# Weakest-link area scaling of oxide lifetime

Dear Marta,

A large gate oxide fails earlier than a small one made in the same way, because it offers more places to break. If the breakdown sites are independent and uniformly scattered, and the Weibull slope is $\beta$, the times to a fixed failure fraction $p$ obey

$$\frac{t_p(A_2)}{t_p(A_1)}=\left(\frac{A_1}{A_2}\right)^{1/\beta}.$$

The seven problems below build this rule, show what it rests on, and apply it to extrinsic failures of a model gate oxide on SiC.

**Conventions.** $A$ is the stressed oxide area. $F(t;A)$ is the probability that an oxide of area $A$ has failed by time $t$, and $S=1-F$ is its survival probability. The time $t_p(A)$ is defined by $F(t_p;A)=p$ with $0<p<1$. I write $\lambda_p=-\ln(1-p)$, with $\ln$ the natural logarithm. The Weibull slope is the slope of $\ln[-\ln(1-F)]$ plotted against $\ln t$. Both areas have the same oxide, the same field and the same temperature.

## Problem 1. From sites to survival

Give every site its own breakdown time, the time at which it would break if the stress continued. Let $M(t)$ be the mean number of sites per unit area whose breakdown time is at most $t$. A small cell of area $a$ contains at least one such site with probability $M(t)\,a+o(a)$, wherever the cell lies, and separate cells are independent. The oxide fails when its first site breaks. Find $S(t;A)$, and relate the survival of two areas at the same time.

**Solution.** Divide $A$ into $N$ equal cells of area $A/N$. The oxide survives to $t$ if every cell is free of broken sites. Independence turns this into a product:

$$S(t;A)=\left[1-\frac{M(t)A}{N}+o\!\left(\frac1N\right)\right]^N .$$

Take the logarithm and use $\ln(1-x)=-x+O(x^2)$. As $N\to\infty$, $N$ times the logarithm of the bracket tends to $-M(t)A$. Hence

$$S(t;A)=e^{-A\,M(t)} .$$

The area multiplies the exponent, so at one common time

$$S(t;A_2)=S(t;A_1)^{A_2/A_1},\qquad F(t;A_2)=1-\left[1-F(t;A_1)\right]^{A_2/A_1}.$$

This relation needs no assumption about how $M$ depends on time. When $A_2/A_1$ is a whole number $n$, it says that the large oxide survives if $n$ independent small ones all survive.

## Problem 2. The Weibull law and its time scale

Now let the density of broken sites grow as a power of time,

$$M(t)=\frac{1}{A_0}\left(\frac{t}{\tau}\right)^{\beta},\qquad t\ge0,\ \beta>0,$$

where $A_0$ is a reference area and $\tau$ a reference time. Show that every area has the Weibull slope $\beta$, and find $t_p(A)$. How does the failure rate of the survivors change with time?

**Solution.** Put $M$ into the result of Problem 1:

$$S(t;A)=\exp\left[-\frac{A}{A_0}\left(\frac t\tau\right)^\beta\right]
=\exp\left[-\left(\frac{t}{\eta(A)}\right)^\beta\right],\qquad
\eta(A)=\tau\left(\frac{A_0}{A}\right)^{1/\beta}.$$

Two logarithms give the straight line of the Weibull plot,

$$\ln[-\ln(1-F)]=\beta\ln t-\beta\ln\eta(A).$$

Its slope is $\beta$ for every area. The area enters through the scale $\eta$, the time at which $F=1-1/e$.

For the time to a fraction $p$, set $S=1-p$. Then $(t_p/\eta)^\beta=\lambda_p$, and

$$t_p(A)=\eta(A)\,\lambda_p^{1/\beta}=\tau\left(\frac{A_0\lambda_p}{A}\right)^{1/\beta}.$$

The failure rate of the survivors is

$$-\frac{d\ln S}{dt}=\frac{\beta}{\eta}\left(\frac t\eta\right)^{\beta-1}.$$

For $\beta<1$ the exponent $\beta-1$ is negative, so the rate falls with time. At a slope of $1/2$ the failure rate of the survivors falls as $t^{-1/2}$.

## Problem 3. The ratio at fixed failure fraction

Derive the area rule from the formula for $t_p(A)$. Then read the same rule from the Weibull plot.

**Solution.** Write $t_p(A)$ for both areas and divide. The factors $\tau$, $A_0^{1/\beta}$ and $\lambda_p^{1/\beta}$ are common to both and cancel:

$$\boxed{\frac{t_p(A_2)}{t_p(A_1)}=\left(\frac{A_1}{A_2}\right)^{1/\beta}}$$

The fraction $p$ has gone with $\lambda_p$. The ratio is therefore the same at every $p$ between 0 and 1.

On the Weibull plot, Problem 1 gives

$$\ln[-\ln S(t;A_2)]=\ln[-\ln S(t;A_1)]+\ln\frac{A_2}{A_1}.$$

Going to the larger area lifts the line by $\ln(A_2/A_1)$. The line has slope $\beta$, so this lift equals a shift to shorter times by $\beta^{-1}\ln(A_2/A_1)$ on the $\ln t$ axis. Exponentiating the shift returns the boxed rule.

The inverse power of $\beta$ thus comes from turning a vertical shift into a horizontal one. A small slope means a large horizontal shift. At $\beta=1$ doubling the area halves the time, and at $\beta=1/2$ it divides the time by 4.

## Problem 4. Does the mean lifetime scale in the same way?

Find the mean lifetime of an area $A$. Then check the area rule by taking the first failure among $n$ independent oxides of area $A$.

**Solution.** The lifetime is nonnegative, so its mean is the integral of the survival probability. Substitute $x=(t/\eta)^\beta$, for which $dt=(\eta/\beta)\,x^{1/\beta-1}dx$:

$$\langle t\rangle=\int_0^\infty e^{-(t/\eta)^\beta}dt
=\frac{\eta}{\beta}\int_0^\infty x^{1/\beta-1}e^{-x}dx
=\eta\,\Gamma\!\left(1+\frac1\beta\right).$$

The gamma function does not contain the area. The mean therefore scales as $\eta(A)\propto A^{-1/\beta}$, like every $t_p$.

For the first failure among $n$ oxides, let $f=-dS/dt$ be the probability density of one lifetime. Any of the $n$ oxides may fail first while the other $n-1$ survive, so the density of the first failure time is $n f S^{n-1}$. For $\beta=1/2$ and $y=\sqrt{t/\eta}$ we have $S=e^{-y}$ and $f\,dt=e^{-y}dy$. The mean first failure time is

$$\int_0^\infty \eta y^2\, n e^{-ny}\,dy=\frac{2\eta}{n^2}.$$

For $n=1$ this is $2\eta=\eta\,\Gamma(3)$, in agreement with the general formula. For $n$ oxides it is smaller by $n^2$, which is the boxed rule with $A_2/A_1=n$ and $1/\beta=2$.

The scaling is shared, but the values differ. At $\beta=1/2$ the mean is 4.16 times the median $\eta(\ln2)^2$. When you compare two areas, use the same measure of lifetime for both.

## Problem 5. What a ratio independent of $p$ tells you

Suppose that $t_p(A_2)/t_p(A_1)$ is the same at every $p$, for every pair of areas. Let $M(t)$ be continuous and rise strictly from 0 to infinity. Show that $M$ must be a power of time. How do two areas then yield $\beta$?

**Solution.** Let $g$ be the inverse function of $M$. From $A\,M(t_p)=\lambda_p$ it follows that $t_p(A)=g(\lambda_p/A)$. Choose a fixed area $a$ and compare it with the area $a/k$, where $k>0$. The supposition reads

$$g\!\left(\frac{k\lambda}{a}\right)=r(k)\,g\!\left(\frac{\lambda}{a}\right)\qquad\text{for all }\lambda>0,$$

because $\lambda_p$ runs through all positive values as $p$ runs from 0 to 1. Define $H(x)=g(x/a)/g(1/a)$. Setting $\lambda=1$ gives $r(k)=H(k)$, and the condition becomes

$$H(kx)=H(k)\,H(x).$$

With $\varphi(s)=\ln H(e^s)$ this is $\varphi(s+s')=\varphi(s)+\varphi(s')$. A continuous function with this property is linear, so $\varphi(s)=cs$. Since $g$ rises strictly, $c>0$. Hence $H(x)=x^c$, and inverting $t=g(1/a)\,(aM)^c$ gives

$$M(t)=\frac1a\left[\frac{t}{g(1/a)}\right]^{1/c},$$

which is the power law of Problem 2 with $\beta=1/c$.

Solving the boxed rule for the slope gives

$$\beta=\frac{\ln(A_2/A_1)}{\ln[t_p(A_1)/t_p(A_2)]}.$$

This value comes from the shift between two areas, while the Weibull plot of one area yields $\beta$ from its slope. Under the premises of Problem 2 the two must agree, so you can test those premises with your own data.

## Problem 6. A finite density of defects

Call a failure extrinsic if it starts at one of a finite number of defects. Let the number of defects in an area $A$ be Poisson distributed with mean $DA$. Each defect breaks independently by time $t$ with probability

$$G(t)=1-e^{-(t/\theta)^\beta}.$$

No other sites break. Find $S$, $t_p$ and the correction to the area rule. Which slope does the Weibull plot show?

**Solution.** An oxide with $n$ defects survives with probability $(1-G)^n$. Averaging over $n$ gives

$$S=\sum_{n=0}^\infty e^{-DA}\frac{(DA)^n}{n!}(1-G)^n=e^{-DA\,G(t)}.$$

This is Problem 1 with $M=DG$. Here $M$ cannot exceed $D$, and a fraction $e^{-DA}$ of the oxides has no defect and never fails in this model. The time $t_p$ exists if $\lambda_p<DA$. Define

$$u=\frac{\lambda_p}{DA}.$$

The condition $G(t_p)=u$ gives

$$t_p(A)=\theta\,[-\ln(1-u)]^{1/\beta}.$$

Let $u_1$ and $u_2$ belong to $A_1$ and $A_2$, so that $u_2/u_1=A_1/A_2$. With

$$q(u)=\frac{-\ln(1-u)}{u}=1+\frac u2+\frac{u^2}{3}+\dots$$

the ratio becomes

$$\frac{t_p(A_2)}{t_p(A_1)}=\left(\frac{A_1}{A_2}\right)^{1/\beta}K,\qquad
K=\left[\frac{q(u_2)}{q(u_1)}\right]^{1/\beta}=1-\frac{u_1-u_2}{2\beta}+\dots$$

All coefficients of $q$ are positive, so $q$ rises with $u$. For $A_2>A_1$ we have $u_2<u_1$ and therefore $K<1$. The larger oxide fails earlier than the boxed rule says. As $p\to0$ both $u_1$ and $u_2$ vanish, $K\to1$, and the boxed rule returns.

For the plotted slope, set $y=(t/\theta)^\beta$. Then $\ln(-\ln S)=\ln(DA)+\ln(1-e^{-y})$, and since $dy/d\ln t=\beta y$,

$$\frac{d\ln(-\ln S)}{d\ln t}=\frac{\beta y}{e^{y}-1}.$$

Because $e^y-1>y$ for $y>0$, the local slope lies below $\beta$ and falls as the defects are used up. A finite $D$ makes the Weibull plot bend over in this way. The slope that belongs in the formulas of this problem is the one approached at early times.

## Problem 7. Extrinsic failures of a gate oxide on SiC

Consider a model gate oxide on SiC with extrinsic failures and a slope $\beta$ of 0.5. Test capacitors have the area $A_1$ = 0.1 mm², and the device has the gate-oxide area $A_2$ = 2 mm². A failure fraction $p$ of 1 % is reached on the capacitors after 4 × 10⁶ s. These are the conditions of the exercise, not data of a real oxide. In parts (a) to (d) the power law of Problem 2 holds.

(a) When does the device reach the same failure fraction?
(b) Which fraction of devices has failed at the time read on the capacitors?
(c) How large may the oxide be if the same fraction $p$ is allowed at 10⁵ s?
(d) How does an assumed uncertainty of ±0.05 in $\beta$ change the answer to (a)?
(e) Repeat (a) for the defects of Problem 6, with an assumed density $D$ of 100 cm⁻² and the same $\beta$ for each defect.

**Solution.**

**(a)** The area ratio $A_2/A_1$ is 20. With $1/\beta=2$ it enters squared, so the lifetime is divided by 400. The device reaches the failure fraction $p$ after

$t_p(A_2)$ = 10000 s.

Scaling in simple inverse proportion to the area, which is the rule for $\beta=1$, would give 2.00 × 10⁵ s. For this model oxide that is too long by the factor $A_2/A_1$.

**(b)** At a common time, Problem 1 applies directly:

$$F(t;A_2)=1-(1-p)^{A_2/A_1}.$$

The result is 18.2 %. The slope does not enter here. It enters when a change of failure fraction is turned into a change of time.

**(c)** Solve the boxed rule for the area that has $t_p=t_{\rm req}$:

$$A_{\max}=A_1\left[\frac{t_p(A_1)}{t_{\rm req}}\right]^\beta .$$

This gives 0.632 mm². Since $t_p$ falls with growing area, every smaller oxide also meets the requirement. Halving the area multiplies the lifetime by 4.

**(d)** Hold the capacitor reading fixed and differentiate the logarithm of the rule:

$$\frac{\partial}{\partial\beta}\ln\frac{t_p(A_2)}{t_p(A_1)}=\frac{1}{\beta^2}\ln\frac{A_2}{A_1}.$$

For $A_2>A_1$ the derivative is positive, so a smaller slope predicts a shorter device life. Inserting the two limiting slopes into the rule itself gives 5140 s at the lower slope and 1.72 × 10⁴ s at the upper one. The factor $1/\beta^2$ shows why the slope deserves care: the same error in $\beta$ has 4 times the effect on the logarithm at $\beta=1/2$ that it has at $\beta=1$.

**(e)** The capacitors have on average $DA_1$ = 0.100 defects each, and the devices have $DA_2$ = 2. From $\lambda_p$ = 0.0101 follow $u_1$ = 0.101 and $u_2$ = 0.00503. Both are below 1, so both times exist. The capacitor reading fixes the time scale of a defect,

$$\theta=t_p(A_1)\,[-\ln(1-u_1)]^{-1/\beta},$$

which is 3.57 × 10⁸ s. The correction factor $K$ is 0.905, and its first-order form gives 0.905. The device now reaches the failure fraction $p$ after

$t_p(A_2)$ = 9050 s,

which is earlier than in (a), as the sign of the correction requires. At the time of the capacitor reading, the local slope of the capacitor plot is 0.474, below the $\beta$ of the defects. The answer to (b) stays the same, because it does not depend on the form of $M(t)$.

Part (e) replaces the power law by a finite density of defects, and the Weibull plot compares the two models for $A_1$ = 0.1 mm² and $A_2$ = 2 mm², with $\beta$ = 0.5, $D$ = 100 cm⁻² and the same capacitor reading at $\lambda_p$. The power law gives two parallel straight lines, whereas the curves for finite $D$ bend over and level off at $DA_1$ and $DA_2$. In both models the step from capacitors to device is the same vertical shift at every time.

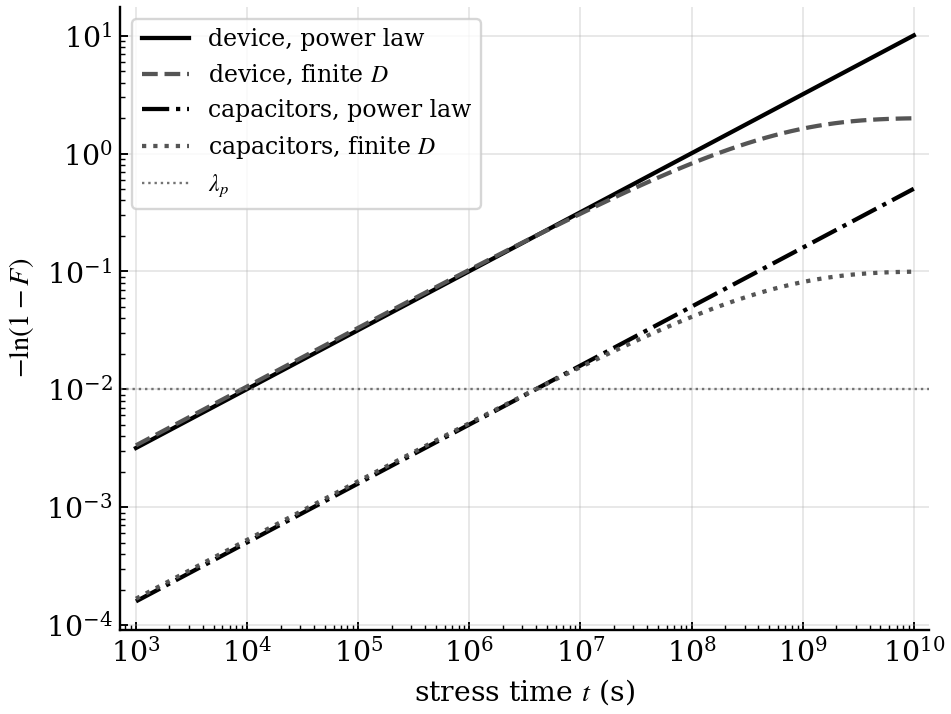

For this model oxide the lifetime of the device follows from the capacitor reading through the square of the area ratio, and a finite defect density shortens it further.

Jonas